Decay laws of orthogonal and non-orthogonal Wannier functions in one dimension

For a filled, isolated one-dimensional band that meets premises (A) to (C) below, the Wannier functions, the density matrix and the energy matrix elements fall off with distance x as x^(−a) exp(−hx). We derive h and each power a from a branch point of the band at complex wave number k. At each "Predict", work out an answer before reading on.

1. Premises and conventions

A chain has cells of length b at x = nb. Each cell holds a finite number of orthonormal orbitals, and the hoppings are real and of finite range. Put z = exp(ikb) and pair each function g(z) with its real-space coefficients:

g(z) = Σₙ gₙ z^(−n),   gₙ = (b/2π) ∫ g exp(iknb) dk.   (1)

The integral runs over the Brillouin zone, which is the circle |z| = 1. The Bloch Hamiltonian H(z) has the coefficients Hₙ = ⟨cell n|H|cell 0⟩, so H(1/z) = H(z)ᵀ. We make three premises.

(A) One band E(z) is occupied. It is a simple eigenvalue of H(z) throughout the annulus λ ≤ |z| ≤ 1/λ, except at one real point z₀ with |z₀| = λ and at 1/z₀. Here λ = exp(−hb) < 1, so z₀ lies at Im k = h.

(B) Let χ(ε, z) = det(ε − H(z)), with primes for derivatives in ε. At z₀ the band reaches a double root ε₀, where χ = χ′ = 0, χ″ ≠ 0 and ∂χ/∂z ≠ 0.

(C) The band's eigenvector v(z), not normalised, is chosen with real coefficients vₙ and without a zero in the closed annulus. It is single-valued and analytic there, except that at z₀ and 1/z₀ it is a convergent power series in (1 − z₀/z)^(1/2) and (1 − z₀z)^(1/2), respectively.

A Bloch vector g(z) defines a localised function with amplitudes gₙ in cell n. Multiplying two series (1) gives the overlap of g with a real function f shifted by m cells:

Σₙ fₙ₋ₘᵀ gₙ = coefficient of z^(−m) in f(1/z)ᵀ g(z).   (2)

The decay of a vector or matrix means that of its slowest entry, and ≃ means that the ratio of two sides tends to 1. We treat n → +∞; the same steps at 1/z₀ give n → −∞.

2. From a singularity to a tail

Put δ = 1 − z₀/z, which vanishes at z₀.

Predict: if g behaves as δ^β, what sets the exponential, and what sets the power?

With C(β, n) the binomial coefficient, the binomial series gives the coefficients of δ^β:

C(β, n) (−z₀)ⁿ = z₀ⁿ Γ(n − β)/[Γ(−β) n!].   (3)

By Stirling's formula, Γ(n − β)/n! ≃ n^(−1−β). For β = 0, 1, 2, … the series terminates and leaves no tail.

Darboux's theorem extends this to a function that is analytic for λ ≤ |z| ≤ 1 apart from a convergent expansion in powers of δ at z₀: its large-n expansion follows from (3) term by term. If Kδ^β is the lowest term whose exponent is not 0, 1, 2, …, then

gₙ ≃ K z₀ⁿ n^(−1−β)/Γ(−β),   so a = 1 + β.   (4)

Since |z₀|ⁿ = exp(−hx), the position of the singularity sets the exponential. Its exponent sets the power.

3. The band energy

Predict: how does a double root split when z moves away from z₀?

Near z₀ we have z − z₀ ≃ z₀δ. By (B), the lowest terms of χ = 0 are

(1/2) χ″ (E − ε₀)² + z₀ (∂χ/∂z) δ = 0.

The implicit function theorem makes δ an analytic function of E − ε₀ that starts at second order. Inverting it gives a convergent series in δ^(1/2):

E = ε₀ + ε₁ δ^(1/2) + …,   ε₁² = −2z₀ (∂χ/∂z)/χ″ ≠ 0.   (5)

This is the square-root branch point. The constant leaves no tail, so β = 1/2, and the coefficients Eₙ decay with a = 3/2.

4. The density matrix

The density matrix per spin has the blocks Pₙ, where P(z) is the projector on the band.

Predict: does P stay finite at z₀, as E does?

The projector is the residue at ε = E of the resolvent (ε − H)⁻¹ = adj(ε − H)/χ, where adj is the adjugate matrix. Hence

P = adj(E − H)/χ′(E, z).   (6)

By (5), the denominator behaves as χ″ε₁δ^(1/2) and vanishes at z₀. The numerator does not vanish there: Jacobi's formula gives ∂χ/∂z = −tr[adj(ε − H) dH/dz], which is non-zero by (B). Thus P diverges as δ^(−1/2), and the density matrix decays with a = 1/2.

5. Orthonormal Wannier functions

Predict: P is a product of two normalised Bloch vectors. What power of δ does each carry?

Transposition preserves eigenvalues, so E(1/z) = E(z), and v(1/z)ᵀ is the left eigenvector of H(z). Therefore

P = v(z) v(1/z)ᵀ/N(z),   N(z) = v(1/z)ᵀ v(z).   (7)

By (C), the numerator is finite and non-zero at z₀. Since P diverges as δ^(−1/2), N must vanish as δ^(1/2).

Away from the two branch points N has no zero in the annulus, because the left and right eigenvectors of a simple eigenvalue have a non-zero product. On the unit circle N = |v|² is positive, so its phase does not wind and √N is single-valued. Define

u = v/√N.

Then u(1/z)ᵀu(z) = 1, and by (2) the translates of the function uₙ are orthonormal: they are the Wannier functions. Near z₀, u diverges as δ^(−1/4), so they decay with a = 3/4.

Also u(1/z)ᵀH(z)u(z) = E(z). By (2), the Hamiltonian matrix element between Wannier functions n cells apart is Eₙ, which decays with a = 3/2.

6. Non-orthogonal functions and their duals

Predict: the divergence of u came from dividing by √N. What decay results if we omit that step?

The translates of vₙ span the same band, since v is a non-zero multiple of u at each real k. Their overlaps are the coefficients Nₙ. By (C),

v = r + s δ^(1/2) + …,   r ≠ 0.

The terms of order δ^(1/2) in Hv = Ev give (H(z₀) − ε₀)s = ε₁r. The right side is non-zero, so s ≠ 0. The constant r leaves no tail, so β = 1/2, and these non-orthogonal functions decay with a = 3/2.

The dual function d lies in the band and has overlap 1 with v and 0 with its other translates. By (2) this requires v(1/z)ᵀd(z) = 1, so

d = v/N.

It diverges as δ^(−1/2), and the duals decay with a = 1/2.

Predict: can another rescaling raise a further? Can it raise h?

Multiply v by D = (1 − z₀/z)(1 − z₀z), which is positive on the unit circle and has a simple zero at z₀. The lowest non-integer power in Dv is δ^(3/2), so a rises to 5/2. The dual becomes d/D, which diverges as δ^(−3/2), so its power drops to a = −1/2. One power is gained in the function and one is lost in the dual.

The rate h cannot be raised. A non-zero Bloch vector g of the band with a larger decay rate would be analytic at z₀. One component of Hg = Eg would then give E as a ratio of analytic functions, contradicting (5).

Under (A) to (C), the five objects thus share the factor exp(−hx), with these powers:

orthonormal Wannier function u: a = 3/4
density matrix P: a = 1/2
energy matrix elements E: a = 3/2
non-orthogonal function v: a = 3/2
its dual d: a = 1/2

7. The dimerised chain

Take two sites, A and B, per cell, with zero site energy. The hopping is −t₁ within a cell and −t₂ from B to the A of the next cell, with t₁ > t₂ > 0. Put λ = t₂/t₁, p = 1 + λ/z and q = 1 + λz. The AB entry of H is −t₁p and the BA entry is −t₁q, so χ = ε² − t₁²pq. The lower band is

E = −t₁ √(pq).

Predict: where is the branch point, and which eigenvector satisfies (C)?

The two bands meet where p or q vanishes. Hence z₀ = −λ, δ = p and

hb = ln(t₁/t₂).

At z₀ we have χ″ = 2 and ∂χ/∂z = t₁²(1 − λ²)/λ, so (A) and (B) hold. With entries in the order A, B, the eigenvector v = (√p, √q) satisfies (C), since p and q have no common zero. It gives

N = 2√(pq),
u = ((p/q)^(1/4), (q/p)^(1/4))/√2,
d = (1/√q, 1/√p)/2.

By (7), the BA entry of P is (1/2)√(q/p).

Predict: does the power 3/4 survive every change of the phase of u?

For real k, p and q are complex conjugates, so (q/p)^(1/4) is a pure phase. Multiplying u by it gives (1, √(q/p))/√2, whose translates are still orthonormal but decay with a = 1/2. This factor diverges at z₀ and violates (C). The power 3/4 therefore rests on the choice of phase made in (C).

The slowest entry of each of the five objects has the form G p^β q^γ:

Entry | G | β | γ
u, site B | 1/√2 | −1/4 | 1/4
P, entry BA | 1/2 | −1/2 | 1/2
E | −t₁ | 1/2 | 1/2
v, site A | 1 | 1/2 | 0
d, site B | 1/2 | −1/2 | 0

Multiplying the binomial series of p^β and q^γ gives, for n ≥ 0 and with m running from 0 upwards,

gₙ = G λⁿ Σₘ C(β, n + m) C(γ, m) λ^(2m).   (8)

Since q = 1 − λ² at z₀, the law (4) becomes

gₙ ≃ G (1 − λ²)^γ (−λ)ⁿ n^(−1−β)/Γ(−β).   (9)

8. Numerical illustration

Take a model chain with the assumed values t₁ = 1.5 eV, t₂ = 1.0 eV and b = 0.5 nm. Its gap is 2(t₁ − t₂) = 1 eV. Then hb = 0.405, and the decay length is 1/h = 1.23 nm.

Predict: how can a be read from the coefficients at n and 2n?

Remove the exponential and take a ratio. By (9), the effective power

a(n) = log₂(λⁿ |gₙ|/|g₂ₙ|)

tends to a. Summing (8) up to m = 60 gives:

Entry | g₁₀ | a(10) | a(40) | derived a | ratio of (8) to (9) at n = 80
u, site B | 5.21 × 10⁻⁴ | 0.752 | 0.751 | 3/4 | 1.0007
P, entry BA | 0.00116 | 0.503 | 0.501 | 1/2 | 1.0009
E | 1.89 × 10⁻⁴ eV | 1.562 | 1.517 | 3/2 | 1.0121
v, site A | −1.61 × 10⁻⁴ | 1.528 | 1.507 | 3/2 | 1.0047
d, site B | 0.00153 | 0.491 | 0.498 | 1/2 | 0.9984

Each a(40) lies within 2 % of the derived power. At n = 80, a distance of 40 nm, each coefficient lies within 2 % of the decay law (9), including its sign and prefactor.

The magnitude |gₙ|/λⁿ, which is the coefficient (8) with the shared exponential removed, is plotted against n on logarithmic axes for λ = 0.667, with E in units of t₁ and the gamma functions of (3) interpolating between whole n. Each curve approaches a straight line of slope −a. The non-orthogonal function v falls in parallel with E, its dual d falls in parallel with P, and the orthonormal Wannier function u has a slope between the two.

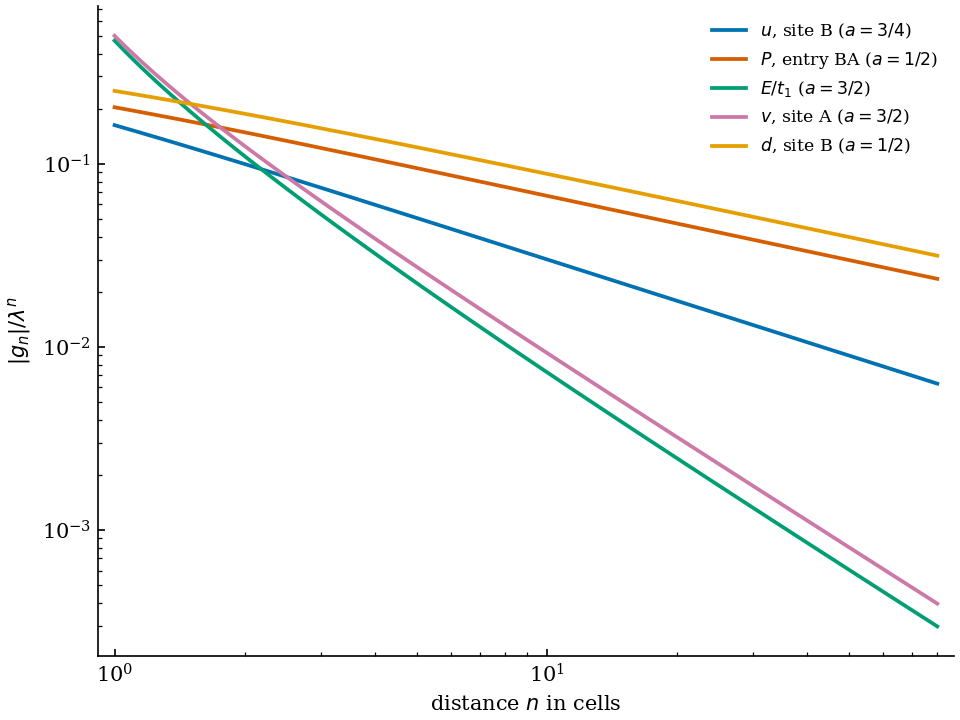

